# Focus-dependent displacement of a phase edge with phase error

## Problem

A thin, fully transmitting mask has an edge at $x=0$. Its amplitude transmission is $1$ on the side $x<0$ and $e^{i\varphi}$ on the side $x>0$, with

$$\varphi=\pi+\delta,\qquad |\delta|<\pi .$$

The phase error $\delta$ is in radians. The following premises hold throughout.

- The field is scalar, with time factor $e^{-i\omega t}$, so a positive $\varphi$ is a delay. The coordinate $x$ is taken at image scale, without inversion.
- The illumination is one plane wave of unit intensity and wavelength $\lambda$ at normal incidence. Imaging is coherent and one-dimensional.
- The lens is free of aberrations. It passes spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with unit amplitude and blocks the rest. The image medium has refractive index 1.
- The defocus $z$ is the distance from best focus to the observation plane, positive in the direction of the light. It is treated paraxially: apart from a common phase, frequency $f$ acquires the factor $\exp(-i\pi\lambda z f^2)$.

The general statement to be examined is the **small-error law**. To first order in $\delta$ and in $z$, the intensity minimum of an isolated edge lies at

$$x_{\min}=\frac{\pi}{24}\,\mathrm{NA}\,\delta\,z . \tag{1}$$

The size of the displacement is thus $\pi\,\mathrm{NA}\,|\delta z|/24$, and its sign reverses with either $\delta$ or $z$.

**(a)** Repeat the edge periodically and find the smallest set of diffraction orders whose image has a minimum that moves with focus.

**(b)** Solve that model in closed form.

**(c)** Derive (1) for the isolated edge, with its extension to finite $\delta$ and its first correction in $z$.

**(d)** Compare the model with the isolated edge.

**(e)** Evaluate both for $\lambda$ = 193 nm and NA = 0.40. Use a focus monitor with a step of 90° to test where (1) fails.

**(f)** Convert a monitor reading of −25 nm into a defocus.

## Solution

### Notation

Define the reduced position, the reduced defocus, the pupil coordinate and a measure of the phase error:

$$u=\frac{2\pi\,\mathrm{NA}}{\lambda}\,x,\qquad w=\frac{\pi\,\mathrm{NA}^2}{\lambda}\,z,\qquad s=\frac{\lambda f}{\mathrm{NA}},\qquad T=\tan\frac{\delta}{2}.$$

The pupil is $|s|\le1$, and the defocus factor is $e^{-iws^2}$. A relation $u=\kappa w$ with constant $\kappa$ translates into $x=\kappa\,\mathrm{NA}\,z/2$.

Let $\sigma(x)=+1$ where the mask delays the light and $\sigma(x)=-1$ elsewhere. Since $\cos(\varphi/2)=-\sin(\delta/2)$ and $\sin(\varphi/2)=\cos(\delta/2)$, the transmission is

$$t(x)=e^{i\varphi/2}\left[\cos\frac{\varphi}{2}+i\sigma\sin\frac{\varphi}{2}\right]=e^{i\varphi/2}\cos\frac{\delta}{2}\,\bigl[-T+i\sigma(x)\bigr].$$

The constant term has frequency zero and passes the lens unchanged at every focus. If $S(u,w)$ is the filtered and defocused image of $\sigma$, the intensity is

$$I=\cos^2\frac{\delta}{2}\;\bigl|-T+iS(u,w)\bigr|^2 . \tag{2}$$

The prefactor does not depend on position and has no effect on where the minimum lies.

### (a) The smallest model

Take stripes of equal width with pitch $p$, the delayed stripe occupying $0<x<p/2$. Then $\sigma$ is a square wave,

$$\sigma=\frac4\pi\sum_{n=1,3,5,\dots}\frac{\sin(n\rho u)}{n},\qquad \rho=\frac{\lambda}{p\,\mathrm{NA}},$$

where $\rho u=2\pi x/p$. Orders $\pm n$ cross the pupil plane at $s=\pm n\rho$.

The zero order alone gives a uniform intensity. The pair $\pm1$ alone, which is the case $\delta=0$, gives an intensity proportional to $\sin^2(\rho u)$. Both members of the pair acquire the same defocus phase, so these minima stay fixed. The symmetric pupil passes or blocks the two members together, and the smallest remaining choice is therefore the **three beams** $0,+1,-1$.

These three pass, and the third orders are blocked, when

$$\tfrac13<\rho<1 .$$

The field is then spanned by two basis functions, $1$ and $\sin(\rho u)$, and

$$S=\frac4\pi\,\sin(\rho u)\,e^{-i\theta},\qquad \theta=\rho^2w=\frac{\pi\lambda z}{p^2}. \tag{3}$$

### (b) Closed-form solution

Insert (3) into (2) and use $\mathrm{Re}\,(ie^{-i\theta})=\sin\theta$:

$$\frac{I}{\cos^2(\delta/2)}=T^2-\frac8\pi\,T\sin\theta\,\sin(\rho u)+\frac{16}{\pi^2}\sin^2(\rho u).$$

Completing the square gives

$$\frac{I}{\cos^2(\delta/2)}=\left[\frac4\pi\sin(\rho u)-T\sin\theta\right]^2+T^2\cos^2\theta .$$

The last term is independent of position, so the intensity is least where the bracket vanishes. Provided that $(\pi/4)\,|T\sin\theta|<1$, the minimum belonging to the edge at $x=0$ lies at

$$\boxed{\,x_{\min}=\frac{p}{2\pi}\arcsin\!\left[\frac\pi4\,\tan\frac\delta2\,\sin\frac{\pi\lambda z}{p^2}\right]} \tag{4}$$

and has the intensity $I_{\min}=\sin^2(\delta/2)\cos^2\theta$. For $|\delta|\le\pi/2$ we have $|T|\le1$, so the proviso is met at every $z$.

Three consequences follow.

1. Expression (4) is odd in $\delta$ and odd in $z$. Reversing either one reverses the displacement.
2. The displacement requires both. The phase error supplies a zero order, which in focus is in quadrature with the first-order field. Defocus turns their relative phase by $\theta$ and produces the cross term, which is odd in $x$.
3. The bracket also vanishes at $p/2-x_{\min}$. The neighbouring edge, whose step has the opposite sense, moves the opposite way, and the two minima that flank a delayed stripe are $p/2-2x_{\min}$ apart.

With $\sin\theta=\theta-\theta^3/6+\dots$ and $\arcsin y=y+y^3/6+\dots$, equation (4) becomes

$$u_{\min}=\frac{\pi\rho Tw}{4}\left[1+\rho^4\left(\frac{\pi^2T^2}{96}-\frac16\right)w^2+O(w^4)\right]. \tag{5}$$

To first order in both $z$ and $\delta$, where $T\to\delta/2$, the model gives

$$x_{\min}=\frac{\pi\rho}{16}\,\mathrm{NA}\,\delta\,z . \tag{6}$$

### (c) The isolated edge

For a single edge,

$$\sigma=\operatorname{sgn}u=\frac2\pi\int_0^\infty\frac{\sin(us)}{s}\,ds .$$

The lens cuts the integral off at $s=1$ and multiplies the integrand by $e^{-iws^2}$. Hence $S=(2/\pi)(A-iB)$, with

$$A=\int_0^1\frac{\sin(us)}{s}\cos(ws^2)\,ds,\qquad B=\int_0^1\frac{\sin(us)}{s}\sin(ws^2)\,ds .$$

Equation (2) now reads

$$\frac{I}{\cos^2(\delta/2)}=\left(\frac2\pi B-T\right)^2+\left(\frac2\pi A\right)^2 .$$

With a prime for $\partial/\partial u$, the minimum obeys

$$AA'+\left(B-\frac\pi2T\right)B'=0 . \tag{7}$$

In focus $B=0$ and $A=u+O(u^3)$, so there is a minimum with positive curvature at $u=0$. By the implicit function theorem it continues as a unique smooth branch $u_{\min}(w)$ near $w=0$.

Both $A$ and $B$ are odd in $u$, while $A$ is even and $B$ is odd in $w$. Reversing either $w$ or $T$ therefore has the same effect on the intensity as reversing $u$. It follows that $u_{\min}$ is odd in $z$ and odd in $\delta$, which proves the sign rule.

Expanding the integrands and integrating term by term gives

$$A=u-\frac{u^3}{18}-\frac{uw^2}{10}+\dots,\qquad B=\frac{uw}{3}-\frac{u^3w}{30}-\frac{uw^3}{42}+\dots$$

Through third order in $u$ and $w$ together, condition (7) is

$$u\left(1-\frac{4w^2}{45}\right)-\frac{2u^3}{9}=\frac{\pi Tw}{6}\left(1-\frac{w^2}{14}-\frac{3u^2}{10}\right).$$

The first-order solution is $u=\pi Tw/6$. Substituting it into the cubic terms yields

$$u_{\min}=\frac{\pi Tw}{6}\left[1+C_{\mathrm e}w^2+O(w^4)\right],\qquad C_{\mathrm e}=\frac{11}{630}-\frac{7\pi^2T^2}{3240}. \tag{8}$$

The leading term, in physical units, is the **tangent law**

$$\boxed{\,x_{\min}=\frac{\pi}{12}\,\mathrm{NA}\,z\,\tan\frac\delta2\,} \tag{9}$$

It holds to first order in $z$ for any fixed $|\delta|<\pi$. Replacing $\tan(\delta/2)$ by $\delta/2$ gives (1).

### (d) Comparison

The model result (6) has the form of (1), and their ratio is $3\rho/2$. The two coincide for

$$\rho=\frac23,\qquad p=\frac{3\lambda}{2\,\mathrm{NA}},$$

which lies inside the three-beam range. At this pitch (5) becomes

$$u_{\min}=\frac{\pi Tw}{6}\left[1+C_3w^2+O(w^4)\right],\qquad C_3=\frac{\pi^2T^2}{486}-\frac{8}{243}. \tag{10}$$

The three-beam model thus reproduces the whole tangent law (9), including its dependence on $\delta$. It departs from the isolated edge at order $w^3$. As $T\to0$, for example, $C_{\mathrm e}$ is positive and $C_3$ is negative.

The agreement of the coefficient rests on the choice of pitch. To obtain the factor $1/24$ from gratings without that choice, let the pupil pass the $N$ odd orders $n=1,3,\dots,2N-1$ on each side, so that

$$\frac{1}{2N+1}<\rho<\frac1{2N-1}.$$

Near the edge and near focus, the image of $\sigma$ has the form $S\simeq gu\,(1-imw)$. Minimising $(gmwu-T)^2+g^2u^2$ gives, to first order in $w$,

$$u_{\min}=\frac{m}{g}\,Tw .$$

Each pair of orders contributes the same amount $4\rho/\pi$ to the slope $g$, so $m$ is the plain mean of $s^2=n^2\rho^2$ over the transmitted orders. The sum of the first $N$ odd squares is $N(4N^2-1)/3$, which gives the following values.

| Object | $g$ | $m$ |
|---|---|---|
| Three beams | $4\rho/\pi$ | $\rho^2$ |
| $2N+1$ beams | $4N\rho/\pi$ | $\rho^2(4N^2-1)/3$ |
| Isolated edge | $2/\pi$ | $1/3$ |

The ratio of the grating displacement to that of the isolated edge is $r=\rho\,(4N^2-1)/(2N)$. The limits on $\rho$ then give

$$1-\frac1{2N}<r<1+\frac1{2N}.$$

As the pitch grows, $N\to\infty$ and $r\to1$, so the gratings converge to (9) and, for small $\delta$, to (1). The three-beam model is the member $N=1$, and $\rho=2/3$ is the point of its range at which $r=1$.

### (e) Numbers and the failure of the small-error law

The matched pitch is $p$ = 723.75 nm. The monitor has $\varphi=\pi/2$, so $\delta=-\pi/2$ and $T=-1$. For positive $z$ its minimum moves to negative $x$, into the undelayed region.

At $z$ = 200 nm the reduced defocus is $w$ = 0.5209 and the angle in (3) is $\theta$ = 0.2315 rad. The argument of the arcsine in (4) is −0.1802, and the displacement is −20.87 nm.

The table lists $x_{\min}$ in nm. The last column is the numerical root of (7).

| Step $\varphi$ | $z$ (nm) | Small-error law (1) | Tangent law (9) | Three beams (4) | Isolated edge (7) |
|---|---|---|---|---|---|
| 185° | 100 | 0.4569 | 0.4572 | 0.4562 | 0.4578 |
| 185° | −100 | −0.4569 | −0.4572 | −0.4562 | −0.4578 |
| 175° | 100 | −0.4569 | −0.4572 | −0.4562 | −0.4578 |
| 150° | 100 | −2.742 | −2.806 | −2.800 | −2.809 |
| 120° | 100 | −5.483 | −6.046 | −6.035 | −6.050 |
| 90° | 100 | −8.225 | −10.47 | −10.46 | −10.47 |
| 90° | 200 | −16.45 | −20.94 | −20.87 | −20.92 |
| 90° | 400 | −32.90 | −41.89 | −41.29 | −41.66 |
| 90° | 600 | −49.35 | −62.83 | −60.67 | −61.89 |

The first three rows show the sign reversal with $z$ and with $\delta$. In these rows the other three columns agree with (1) to better than one percent.

**Failure in the phase error.** The ratio of (9) to (1) is

$$\frac{\tan(\delta/2)}{\delta/2}=1+\frac{\delta^2}{12}+\dots$$

It increases with $|\delta|$, because the derivative of $\tan y/y$ has the sign of $y-\sin y\cos y$, which is positive for $0<y<\pi/2$. It exceeds 1 by 0.05 at $|\delta|$ = 43.1°, and for the monitor it equals $4/\pi$ = 1.273.

The monitor's slope at focus is $dx_{\min}/dz=-\pi\,\mathrm{NA}/12$ = −0.105, whereas (1) predicts $-\pi^2\mathrm{NA}/48$ = −0.0822. The small-error law falls short by the fraction $1-\pi/4$, or 21.5 percent. This fraction is independent of $\lambda$ and NA, and it persists as $z\to0$.

**Failure in the defocus.** For the monitor, (8) and (10) give $C_{\mathrm e}$ = −0.00386 and $C_3$ = −0.0126. Both are negative, so the displacement initially falls below the tangent law in magnitude. In the last row of the table, where $w$ = 1.56, the isolated edge lies 1.5 percent below it and the three-beam model 3.4 percent below it. Both deviations are smaller than the error made by linearising the tangent.

In the three-beam model the displacement is bounded and periodic in $z$. By (4), its magnitude for the monitor first peaks at $|\theta|=\pi/2$, that is at $|z|=p^2/(2\lambda)$ = 1357 nm. There it reaches $(p/2\pi)\arcsin(\pi/4)$ = 104 nm.

How far from focus does each approximation follow the isolated edge? The plot shows $x_{\min}$ against $z$ for the 90° monitor, with $\lambda$ = 193 nm, NA = 0.40 and the matched pitch $p$ = 723.75 nm. The small-error law has the wrong slope from the start, whereas the tangent law and the three-beam model stay close to the isolated edge up to about 600 nm; farther out the tangent law overestimates the size of the displacement, and the three-beam curve falls short and turns back at 1357 nm.

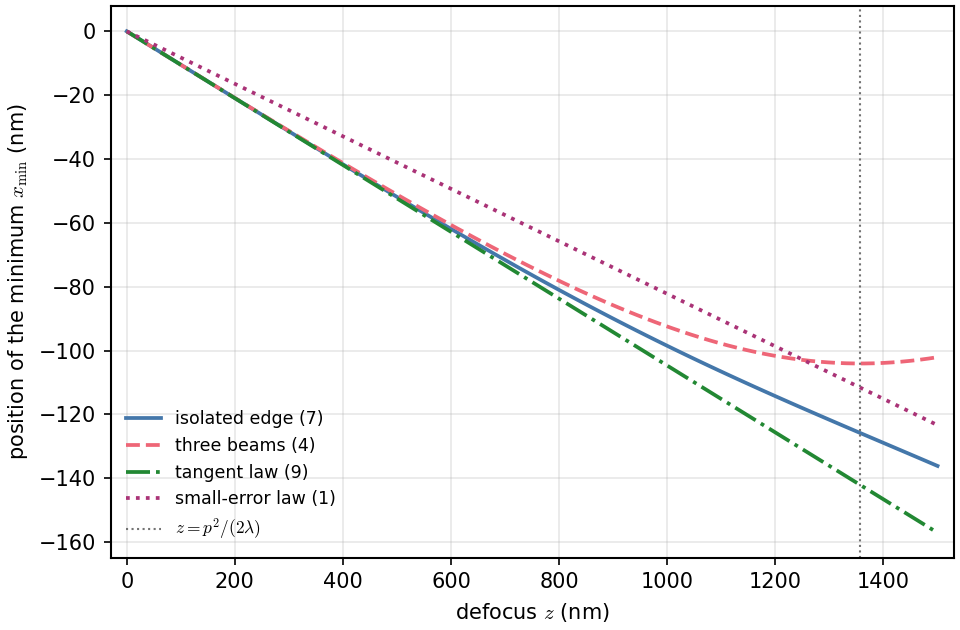

### (f) Reading the monitor

Let $x_{\mathrm r}$ = −25 nm be the displacement of the minimum from the edge. Since $T=-1$, a negative reading near focus means positive defocus.

On the branch $|\theta|<\pi/2$, equation (4) is monotonic in $z$ and inverts to

$$z=\frac{p^2}{\pi\lambda}\arcsin\!\left[\frac{4}{\pi T}\sin\frac{2\pi x_{\mathrm r}}{p}\right].$$

For the isolated edge, (7) is solved for $w$ at the given $u$, on the branch that starts at focus. The two linear laws are inverted directly.

| Relation used | Inferred $z$ (nm) |
|---|---|
| Isolated edge (7) | 239.1 |
| Three beams (4) | 239.9 |
| Tangent law (9) | 238.7 |
| Small-error law (1) | 304.0 |

The three-beam model and the tangent law both agree with the isolated edge to better than one percent. The small-error law, applied to the 90° step, overestimates the defocus by 27.1 percent.